Dear colleague,

Take the conduction electrons of a metal line as a uniform, unpolarised electron gas on a rigid neutralising background, with density parameter $r_s$ between 1 and 10. Its correlation energy is resolved by wavevector $q$ and computed with the renormalised adiabatic LDA kernel. Which way, and how far, does this energy move when you

1. dilute the gas from $r_s=$ 2 to 4,
2. switch off exchange in the kernel, keeping its cutoff,
3. shift the cutoff by a fraction $\delta=$ 0.1 up or down,
4. raise the cutoff by a factor $X=$ 5?

Changes 2 to 4 start from $r_s=$ 2. I use Hartree atomic units, so $k_F=(9\pi/4)^{1/3}/r_s$ is in inverse bohr and the density is $n=k_F^3/(3\pi^2)$.

## The kernel

The LDA exchange energy density is $-\tfrac34(3/\pi)^{1/3}n^{4/3}$. Its second derivative with respect to $n$ is the local kernel $f_x=-\pi/k_F^2$. The sum $4\pi/q^2+f_x$ therefore vanishes at $q=2k_F$. The renormalised kernel keeps this sum below $k_c=2k_F$ and is zero above. With $f(r)=\int \frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf r}f(q)$, the angular integral leaves

$$f_{Hx}(r)=\frac{1}{2\pi^2 r}\int_0^{k_c}\! q\sin(qr)\left(\frac{4\pi}{q^2}+f_x\right)dq ,$$

$$f_{Hx}(r)=\frac{2}{\pi r}\,\mathrm{Si}(k_cr)+f_x\,\frac{\sin(k_cr)-k_cr\cos(k_cr)}{2\pi^2r^3}.$$

At $r=0$ this is finite: $f_{Hx}(0)=8k_F/(3\pi)$.

## The energy at each wavevector

Let $x=q/(2k_F)$, so that the cutoff sits at $x=1$, and write the imaginary frequency as $\omega=2k_F^2xy$. The response of the non-interacting gas is $\chi_0=-(k_F/\pi^2)\,G(x,y)$ with

$$G=\frac{1}{4x}\int_{-1}^{1}\frac{(1-\xi^2)(x+\xi)}{(x+\xi)^2+y^2}\,d\xi .$$

At coupling strength $\lambda$ both the Coulomb and the exchange kernel are multiplied by $\lambda$, so the zero stays at $2k_F$. The Dyson equation gives

$$\chi_\lambda-\chi_0=\frac{\lambda f_{Hx}\chi_0^2}{1-\lambda f_{Hx}\chi_0}.$$

The adiabatic-connection formula for the energy per electron is

$$\varepsilon_c=-\frac1n\int_0^1\! d\lambda\int\!\frac{d^3q}{(2\pi)^3}\int_0^\infty\!\frac{d\omega}{2\pi}\,\frac{4\pi}{q^2}\,(\chi_\lambda-\chi_0).$$

Inserting the scaled variables, with $f_{Hx}=(\pi/k_F^2)(1-x^2)/x^2$, gives $\varepsilon_c=\int_0^1 e(x)\,dx$ and

$$e(x)=-\frac{12}{\pi^3}\,\frac{1-x^2}{x}\int_0^\infty\! dy\,G^2\int_0^1\frac{\lambda\,d\lambda}{1+\lambda z},\qquad z=\frac{(1-x^2)\,G}{\pi k_Fx^2}.$$

The $\lambda$ integral equals $[z-\ln(1+z)]/z^2$. All four answers can be read from this expression.

## Predictions by reasoning

**Dilution.** At fixed $x$, the density enters through the denominator alone. Doubling $r_s$ halves $k_F$ and doubles $z$, so $1+\lambda z$ grows by a factor between 1 and 2. Hence $|\varepsilon_c|$ falls, but keeps more than half its value. The cutoff $2k_F$ and the contact interaction $8k_F/(3\pi)$ both halve.

**Exchange off, same cutoff.** The factor $1-x^2$ becomes 1, both in front and inside $z$. The energy becomes more negative. At each $x<1$, the magnitude with exchange is between $1-x^2$ and 1 times the magnitude without it. At $q=k_F$ exchange thus removes at most a quarter, while near $q=2k_F$ it removes nearly everything.

**Shifted cutoff.** If the kernel $4\pi/q^2+f_x$ is continued past $2k_F$, the same formula for $e(x)$ applies there. For $x\ge1$, $G$ falls with both $x$ and $y$ from $G(1,0)=1/2$, so $1+\lambda z>1-1/(2\pi k_F)$, which is positive throughout the stated range of $r_s$. Therefore $e(x)$ is negative below $x=1$ and positive above. Lowering the cutoff discards negative energy; raising it adds positive energy. Either shift raises $\varepsilon_c$. Near the zero,

$$e(x)\approx\frac{12J}{\pi^3}(x-1),\qquad J=\int_0^\infty G(1,y)^2\,dy,$$

so the leading change is

$$\Delta\varepsilon_c\approx\frac{6J}{\pi^3}\,\delta^2 .$$

It is quadratic in the shift and independent of density.

The shifted cutoff is illustrated by plotting $e(x)$ at $r_s=$ 2 and $r_s=$ 4, with the kernel continued past $2k_F$. Both curves pass from negative to positive at $x=1$ with the same slope, so moving the cutoff either way from there raises the integral up to it.

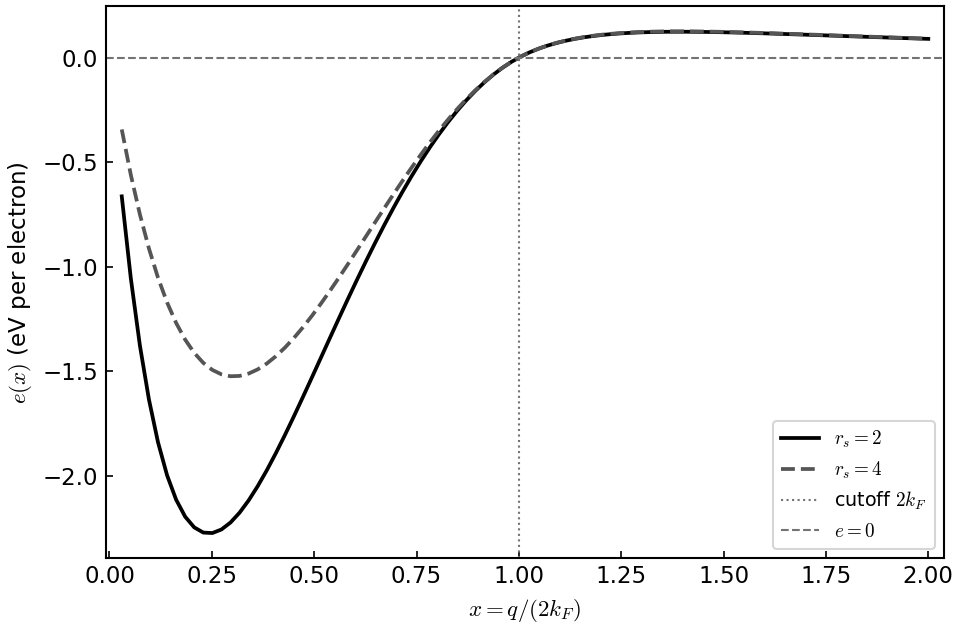

**Much higher cutoff.** The energy rises, because all added contributions are positive. For large $x$, $G\to1/[3(x^2+y^2)]$ and $e(x)\to1/(6\pi^2x^2)$, so the energy converges as $X\to\infty$. The contact value of the correlation hole does not. Let $\bar n_c(r)$ be the coupling-averaged hole, defined by $\varepsilon_c=\tfrac12\int d^3r\,\bar n_c(r)/r$. Dividing out the Coulomb factor gives

$$\frac{\bar n_c(0)}{n}=\frac{6\pi}{k_F}\int_0^X x^2e(x)\,dx .$$

At large $X$ this grows as $X/(\pi k_F)$: a local kernel without cutoff produces a divergent on-top pair density. At $X=1$ it is finite. Indeed $\lambda/(1+\lambda z)\le1/z$ and $\int_0^\infty G\,dy=\pi(3-x^2)/12$ for $x\le1$, so $|e(x)|\le k_Fx(3-x^2)/\pi$ and $|\bar n_c(0)|\le 7n/2$.

## The calculation

Integrating $e(x)$ numerically up to the cutoff $2k_F$ gives these energies per electron:

| $r_s$ | $2k_F$ (bohr$^{-1}$) | $\varepsilon_c$ (eV) | $\varepsilon_c$, exchange off (eV) |
|---|---|---|---|
| 1 | 3.84 | −1.60 | −1.98 |
| 2 | 1.92 | −1.21 | −1.52 |
| 4 | 0.960 | −0.870 | −1.12 |
| 10 | 0.384 | −0.529 | −0.688 |

**Dilution.** From $r_s=$ 2 to 4, the magnitude is multiplied by 0.722, between one half and one as predicted.

**Exchange off.** At $r_s=$ 2 the energy changes by −0.316 eV. At $q=k_F$ the magnitude with exchange is 0.810 times that without, inside the predicted interval from 3/4 to 1.

**Shifted cutoff.** The integral is $J=$ 0.100, so the quadratic estimate is a rise of 5.27 meV. The full integration gives a rise of 4.15 meV for the higher cutoff and 6.64 meV for the lower one. Their mean agrees with the estimate to within a tenth.

**Much higher cutoff.** Raising it from $2k_F$ to $2Xk_F$ with $X=$ 5 raises the energy by 0.225 eV. Meanwhile $\bar n_c(0)/n$ goes from −0.151 to 0.934. The correlation hole at contact has turned into a peak, and its height increases without bound as the cutoff is raised further.

The cutoff at $2k_F$ thus gives the lowest correlation energy that any cutoff of this kernel can give: it keeps every wavevector with $e(x)<0$ and discards every one with $e(x)>0$.